\section*{Office hours: what a Gaussian microstrain does to a diffraction line}

\textbf{Lecturer:} Conventions first. The angle $\theta$ is half the scattering angle, $\lambda$ is the wavelength of a monochromatic beam, and every angle and breadth is in radians on the $2\theta$ scale. Bragg's law is $\lambda=2d\sin\theta$, with the order absorbed in the indices, so that $d_{222}=d_{111}/2$. A domain is a region that scatters coherently. Its lattice spacing along the diffraction vector is $d(1+e)$, where $d$ is the mean over the film. The strain $e$ therefore has zero mean, and its standard deviation is $e_{\rm rms}$.

\textbf{Student:} A stressed film has a mean strain too. Have you thrown it away?

\textbf{Lecturer:} It sits in $d$, and through $d$ in the peak position $\theta$. What we want now is the spread about that mean.

\subsection*{Problem 1. From strain to angle}

\textbf{Lecturer:} One domain has the uniform strain $e$. How far does its line lie from $2\theta$, to first order in $e$? How large is the second-order term in comparison?

\textbf{Solution.}

\textbf{Student:} The wavelength is fixed, so a domain with spacing $d(1+e)$ reflects at an angle $\theta'$ with
\begin{equation}
\sin\theta'=\frac{\sin\theta}{1+e}.
\end{equation}
Differentiating gives $d\theta'/de=-\tan\theta'/(1+e)$. At $e=0$ that is $-\tan\theta$, and doubling it gives the shift on the $2\theta$ scale.

\textbf{Lecturer:} Differentiate once more. At $e=0$ the second derivative of $\theta'$ is $\tan\theta\,(2+\tan^2\theta)$. Hence
\begin{equation}
x\equiv 2\theta'-2\theta=-2e\tan\theta+e^2\tan\theta\,(2+\tan^2\theta)+\dots
\label{eq:shift}
\end{equation}

\textbf{Student:} So I need a reason to drop the second term.

\textbf{Lecturer:} Divide it by the first. The ratio has magnitude
\begin{equation}
|e|\left(1+\tfrac12\tan^2\theta\right),
\label{eq:second}
\end{equation}
which we shall evaluate for the film at the end. From here on we keep the first-order shift, $x=-2e\tan\theta$. A stretched domain, $e>0$, reflects at a lower angle.

\subsection*{Problem 2. From many domains to a line profile}

\textbf{Lecturer:} Let $p(e)\,de$ be the fraction of the diffracted intensity that comes from domains with strain between $e$ and $e+de$. Take $p$ to be Gaussian. Each domain is uniformly strained and, for the moment, so large that its own line is sharp. Find the profile.

\textbf{Solution.}

\textbf{Student:} Before I add anything up, do I add amplitudes or intensities?

\textbf{Lecturer:} Intensities. We take the phases between different domains to be random, so the cross terms average to zero. This is a premise of the model.

\textbf{Student:} Then the profile is the strain distribution with its axis relabelled. The strain that puts intensity at $x$ is $e=-x/(2\tan\theta)$, and $|de/dx|=1/(2\tan\theta)$. For unit total intensity,
\begin{equation}
I(x)=\frac{1}{2\tan\theta}\,p\!\left(-\frac{x}{2\tan\theta}\right)
=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\!\left(-\frac{x^2}{2\sigma^2}\right),
\qquad \sigma=2e_{\rm rms}\tan\theta .
\label{eq:profile}
\end{equation}

\textbf{Lecturer:} Good. The minus sign reverses the axis, and a symmetric distribution does not notice. The factor 2 in $\sigma$ comes from plotting against $2\theta$. On a $\theta$ scale the standard deviation would be $e_{\rm rms}\tan\theta$.

\subsection*{Problem 3. The integral breadth}

\textbf{Lecturer:} The integral breadth $\beta$ is the area of a line divided by its maximum height. It is the width of a rectangle with the same area and the same height. Find $\beta$ for the profile above.

\textbf{Solution.}

\textbf{Student:} The area is 1 and the maximum, at $x=0$, is $1/(\sqrt{2\pi}\,\sigma)$. So $\beta=\sqrt{2\pi}\,\sigma$, and with $\sigma=2e_{\rm rms}\tan\theta$,
\begin{equation}
\beta=2\sqrt{2\pi}\;e_{\rm rms}\tan\theta .
\label{eq:beta}
\end{equation}
But suppose my fitting program reports the full width at half maximum. Can I put that in place of $\beta$?

\textbf{Lecturer:} Work out the ratio. The Gaussian falls to one half where $x^2=2\sigma^2\ln 2$, so its full width at half maximum is $w=2\sqrt{2\ln 2}\,\sigma$. Therefore
\begin{equation}
\frac{\beta}{w}=\sqrt{\frac{\pi}{4\ln 2}}=1.064.
\end{equation}
Multiply $w$ by this number first, then use (\ref{eq:beta}). Without the correction the strain comes out too small by the same factor.

\subsection*{Problem 4. What the Williamson--Hall strain means}

\textbf{Lecturer:} The Williamson--Hall strain, which I call $\varepsilon$, is defined by
\begin{equation}
\beta=4\varepsilon\tan\theta .
\label{eq:wh}
\end{equation}
Express $\varepsilon$ through $e_{\rm rms}$ for the Gaussian distribution. Then find a distribution for which $\varepsilon$ is the largest strain present.

\textbf{Solution.}

\textbf{Student:} Equating (\ref{eq:beta}) and (\ref{eq:wh}), the tangent cancels:
\begin{equation}
\varepsilon=\frac{2\sqrt{2\pi}}{4}\,e_{\rm rms}=\sqrt{\frac{\pi}{2}}\;e_{\rm rms}
=1.253\,e_{\rm rms}.
\label{eq:result}
\end{equation}
I object to the definition, though. Why 4, if it gives a strain that isn't the rms value?

\textbf{Lecturer:} That is the second half of the problem. Let the strain be spread evenly between $-e_{\max}$ and $e_{\max}$. What does the line look like?

\textbf{Student:} A rectangle. Its edges are at $x=\pm 2e_{\max}\tan\theta$, so its breadth is $4e_{\max}\tan\theta$. Then $\varepsilon=e_{\max}$, and the 4 makes sense.

\textbf{Lecturer:} And the rms strain of that distribution?

\textbf{Student:} The mean square is
\begin{equation}
\frac{1}{2e_{\max}}\int_{-e_{\max}}^{e_{\max}}e^2\,de=\frac{e_{\max}^2}{3},
\end{equation}
so $\varepsilon=\sqrt3\,e_{\rm rms}$. The factor has changed!

\textbf{Lecturer:} So the conversion from $\varepsilon$ to $e_{\rm rms}$ depends on the shape of the distribution, and $\sqrt{\pi/2}$ belongs to the Gaussian.

\textbf{Student:} For the Gaussian, could I at least read $\varepsilon$ as the mean size of the strain, $\langle|e|\rangle$?

\textbf{Lecturer:} Integrate:
\begin{equation}
\langle|e|\rangle=\frac{2}{\sqrt{2\pi}\,e_{\rm rms}}\int_0^\infty e\,\exp\!\left(-\frac{e^2}{2e_{\rm rms}^2}\right)de=\sqrt{\frac{2}{\pi}}\;e_{\rm rms}.
\end{equation}
This is the reciprocal factor. The mean size lies below $e_{\rm rms}$ and $\varepsilon$ lies above it. Their ratio is $\varepsilon/\langle|e|\rangle=\pi/2$.

\subsection*{Problem 5. Domains of finite size}

\textbf{Student:} You let each domain give a sharp line. If the domains are small, how do I know that the breadth I measure is strain at all?

\textbf{Lecturer:} Use two orders of the same planes, 111 and 222. Assume that every domain has the same size profile, that this profile is Gaussian, and that scattering factors are constant across a line. Show how the two breadths $\beta_1$ and $\beta_2$ give $\varepsilon$.

\textbf{Solution.}

\textbf{Lecturer:} Work with $s=2\sin\theta/\lambda$, which equals $1/d$ at a peak. A stack of $N$ planes with spacing $D=d_{111}$ scatters in proportion to
\begin{equation}
\left|\sum_{m=0}^{N-1}e^{2\pi i m sD}\right|^2 .
\end{equation}
Adding $1/D$ to $s$ multiplies each term by $e^{2\pi i m}=1$. What follows?

\textbf{Student:} The pattern repeats, so the size profile around 222 is the same function of $s$ as around 111. Its breadth $B$ on the $s$ scale doesn't depend on the order. I see the same periodicity for stacks of any length, so a Gaussian model profile can inherit it.

\textbf{Lecturer:} Now convert the strain part. A small step in $2\theta$ corresponds to $ds=\cos\theta\,d(2\theta)/\lambda$. The strain breadth $4\varepsilon\tan\theta$ becomes $4\varepsilon\sin\theta/\lambda$, which is proportional to the order.

\textbf{Student:} And the two parts simply add?

\textbf{Lecturer:} Each domain contributes the size profile, centred where its strain puts it. To leading order in $e$ the profile keeps its width, so the sum over domains is a convolution. Write two Gaussians of unit height and breadths $a$ and $b$ as $\exp(-\pi s^2/a^2)$ and $\exp(-\pi s^2/b^2)$. Their areas are $a$ and $b$, so the convolution has area $ab$. Its maximum is
\begin{equation}
\int_{-\infty}^{\infty}e^{-\pi s^2/a^2}e^{-\pi s^2/b^2}\,ds=\frac{ab}{\sqrt{a^2+b^2}} .
\end{equation}
Area over height is $\sqrt{a^2+b^2}$. The breadths add in squares.

\textbf{Student:} Then, with $A=\lambda B$,
\begin{equation}
(\beta\cos\theta)^2=A^2+16\,\varepsilon^2\sin^2\theta .
\label{eq:quad}
\end{equation}
Bragg's law gives $\sin\theta_2=2\sin\theta_1$. Subtracting the two orders removes $A$ and leaves $48\,\varepsilon^2\sin^2\theta_1$ on the right, so
\begin{equation}
\varepsilon=\frac{\sqrt{(\beta_2\cos\theta_2)^2-(\beta_1\cos\theta_1)^2}}{4\sqrt3\,\sin\theta_1},
\qquad
A^2=\frac{4(\beta_1\cos\theta_1)^2-(\beta_2\cos\theta_2)^2}{3}.
\label{eq:two}
\end{equation}

\textbf{Lecturer:} Both squares must be non-negative. The readings therefore fit the model if $\beta_2\cos\theta_2$ lies between $\beta_1\cos\theta_1$ and twice that value.

\subsection*{Problem 6. From strain spread to stress spread}

\textbf{Lecturer:} Take a cubic film with $[111]$ along its normal $\mathbf n$, and put the diffraction vector along $\mathbf n$. Let the stress in each domain deviate from the film's mean by an equal-biaxial in-plane stress $\tau$, positive in tension. Assume that this alone produces $e$. Relate $\tau$ to $e$.

\textbf{Solution.}

\textbf{Student:} Do I have to rotate the whole stiffness tensor?

\textbf{Lecturer:} No. Split the stress into two parts that cubic elasticity handles separately:
\begin{equation}
\tau(\mathbf 1-\mathbf n\mathbf n)=\tfrac23\tau\,\mathbf 1-\tau\left(\mathbf n\mathbf n-\tfrac13\mathbf 1\right).
\end{equation}
The first part is hydrostatic, and its strain is the stress divided by $K=C_{11}+2C_{12}$. In the cube axes every component of $\mathbf n\mathbf n$ is $1/3$, so the second part has a zero diagonal. It is pure shear, and its tensor strain is the stress divided by $2C_{44}$.

\textbf{Student:} The normal component of $\mathbf n\mathbf n-\mathbf 1/3$ is $2/3$. So
\begin{equation}
e=\tau\left(\frac{2}{3K}-\frac{1}{3C_{44}}\right)=-\,\frac{K-2C_{44}}{3KC_{44}}\,\tau .
\end{equation}
For $K>2C_{44}$, in-plane tension thins the domain, as it should.

\textbf{Lecturer:} The relation is linear, so a Gaussian strain distribution means a Gaussian stress distribution, with
\begin{equation}
\tau_{\rm rms}=\frac{3KC_{44}}{K-2C_{44}}\,e_{\rm rms}.
\label{eq:stress}
\end{equation}

\subsection*{Problem 7. A nickel film before and after annealing}

\textbf{Lecturer:} A nickel film with $[111]$ texture is measured at room temperature, with the diffraction vector along its normal, before and after an anneal. The 111 line lies at $2\theta_1=0.777$ in both scans. The integral breadths, with the instrument's contribution already removed, are:

\begin{center}
\begin{tabular}{lcc}
 & $\beta_1$ (111) & $\beta_2$ (222)\\
\hline
before & 0.0059 & 0.0131\\
after & 0.0035 & 0.0070
\end{tabular}
\end{center}

Assume a Gaussian strain distribution and the model of Problems 5 and 6. Take the film's elastic constants to be those of bulk fcc nickel at room temperature: $C_{11}=248.1$ GPa, $C_{12}=154.9$ GPa and $C_{44}=124.2$ GPa (compiled values, Blaschke). How much of the strain spread has the anneal removed?

\textbf{Solution.}

\textbf{Student:} From $\sin\theta_2=2\sin\theta_1$ I get $2\theta_2=1.72$. Equation (\ref{eq:two}) gives $\varepsilon$, and dividing by $\sqrt{\pi/2}$ gives $e_{\rm rms}$. Equation (\ref{eq:stress}) then gives the stress spread, with the factor $3KC_{44}/(K-2C_{44})=672$ GPa.

\begin{center}
\begin{tabular}{lcc}
 & before & after\\
\hline
$\varepsilon$ (\%) & 0.251 & 0.123\\
$e_{\rm rms}$ (\%) & 0.200 & 0.0980\\
$\tau_{\rm rms}$ (GPa) & 1.34 & 0.658
\end{tabular}
\end{center}

The rms strain has dropped by 51.0\,\%. The film is partly relaxed: the spread is smaller, but it hasn't gone.

Before the anneal, $(\beta\cos\theta)^2$ rises 4.17 times as steeply with $\sin^2\theta$ as after it. The slope is $16\,\varepsilon^2$ and the intercept is the size part $A^2$, by (\ref{eq:quad}). For each scan I hold $A$ and $\varepsilon$ at the values that its two readings give through (\ref{eq:two}), so each straight line passes through its own 111 and 222 points by construction.

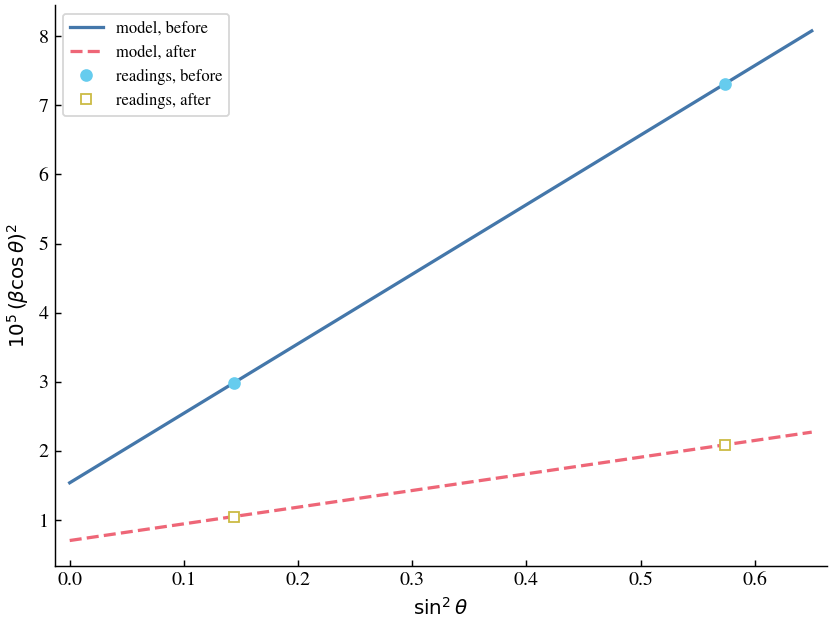

\textbf{Lecturer:} What would you have found from the 111 line before the anneal, with all its breadth charged to strain?

\textbf{Student:} $\beta_1/(4\tan\theta_1)=0.360\,\%$ for $\varepsilon$. That is too large, because the size part is counted as strain.

\textbf{Lecturer:} And the second-order term you worried about?

\textbf{Student:} I put $|e|=e_{\rm rms}$ before the anneal and $\theta=\theta_2$ into (\ref{eq:second}). The term is 0.335\,\% of the first-order shift. I withdraw that objection. But does a smaller $e_{\rm rms}$ tell me that the film's mean stress has relaxed as well?

\textbf{Lecturer:} No. Add the same strain to every domain: to first order the line moves and its strain breadth stays. The stresses in your table are deviations from the mean, and the breadth measures their spread:
\begin{equation}
e_{\rm rms}=\sqrt{\frac{2}{\pi}}\;\varepsilon=\frac{\beta_{\rm strain}}{2\sqrt{2\pi}\,\tan\theta},
\end{equation}
where $\beta_{\rm strain}$ is the strain part of the breadth, $4\varepsilon\tan\theta$.